A metal with copper's electron density is modelled with a closed spherical Fermi surface, which real copper doesn't have. Its electrons scatter from a smooth random potential (rms 0.10 eV, correlation length $\xi$) and from an isotropic background, such as point defects.

Two experiments probe the sample. A resistance measurement gives the dipole rate, at which a shifted Fermi sphere relaxes. A measurement of the shear response gives the quadrupole rate, at which a stretched sphere relaxes.

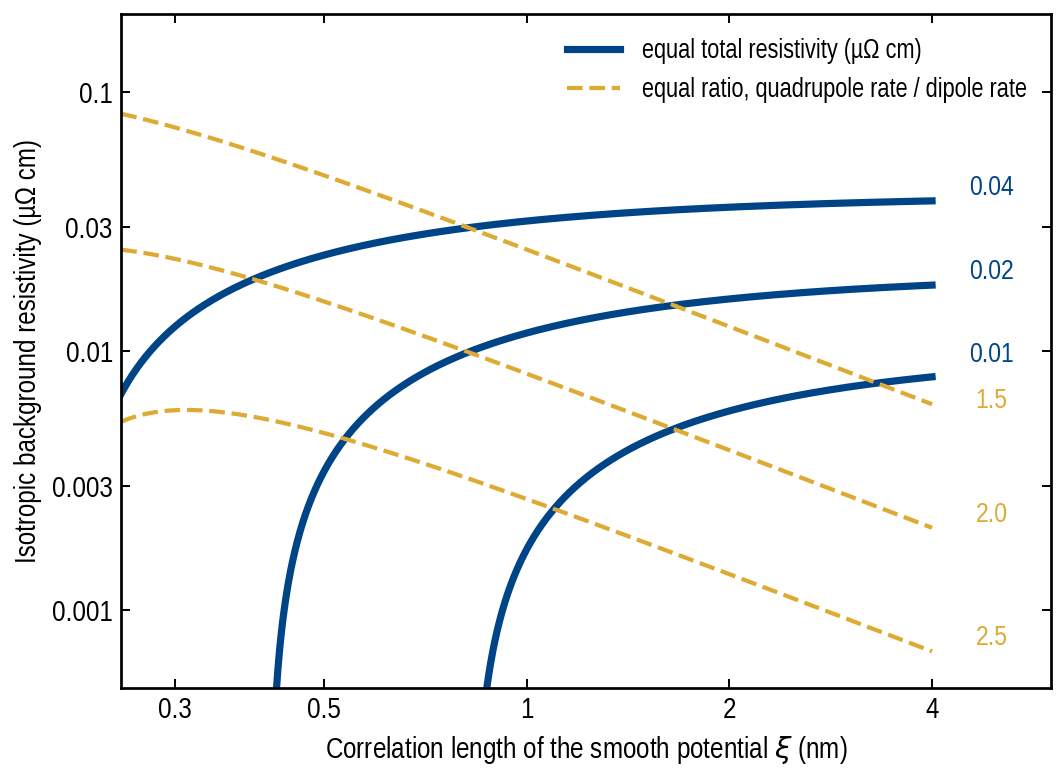

Before annealing, the resistivity is 0.04 µΩ cm, and $\xi$ is known to be about 0.8 nm. Annealing removes some of the isotropic scatterers, leaves the smooth potential untouched, and brings the resistivity down to 0.02 µΩ cm. Which ratio of quadrupole to dipole rate should the two experiments now give?

**A.** 1.5  
**B.** 2.0  
**C.** 2.5  
**D.** 3.0

**Answer: B.**

Find 0.8 nm on the blue 0.04 curve, a little to the left of the 1 nm tick. The dashed 1.5 curve crosses there, so that was the ratio before annealing. Since the smooth potential is unchanged, $\xi$ is fixed and the sample moves straight down. It meets the blue 0.02 curve almost exactly where the dashed 2.0 curve crosses it.

The height of this second crossing shows why. The background there is about 0.01 µΩ cm, which leaves 0.01 for the smooth potential. Small-angle scattering relaxes the quadrupole about three times as fast as the dipole, while isotropic scattering relaxes both equally. In resistivity units, the ratio is therefore

$$\frac{3\times0.01+0.01}{0.01+0.01}=2.0$$

With $\xi$ known, the resistance thus predicts the result of the shear experiment.

**Why the others fail**

**A** keeps the ratio from before annealing. Follow the blue 0.02 curve to its crossing with the 1.5 curve: it lies at about twice the original $\xi$. The smooth potential would have had to change as well, halving its own contribution to the resistivity.

**C** also lies on the blue 0.02 curve, but to the left of the starting $\xi$. The background there is a little below 0.005 µΩ cm, so the smooth potential would have to supply about 0.015. At 0.8 nm it supplies only about 0.01.

**D** halves the dipole rate but leaves the quadrupole rate at its old value, $1.5\times0.04=0.06$, as if the removed defects had relaxed only the current. A ratio near 3 belongs to small-angle scattering alone, and here the background still supplies about half of the resistivity after annealing.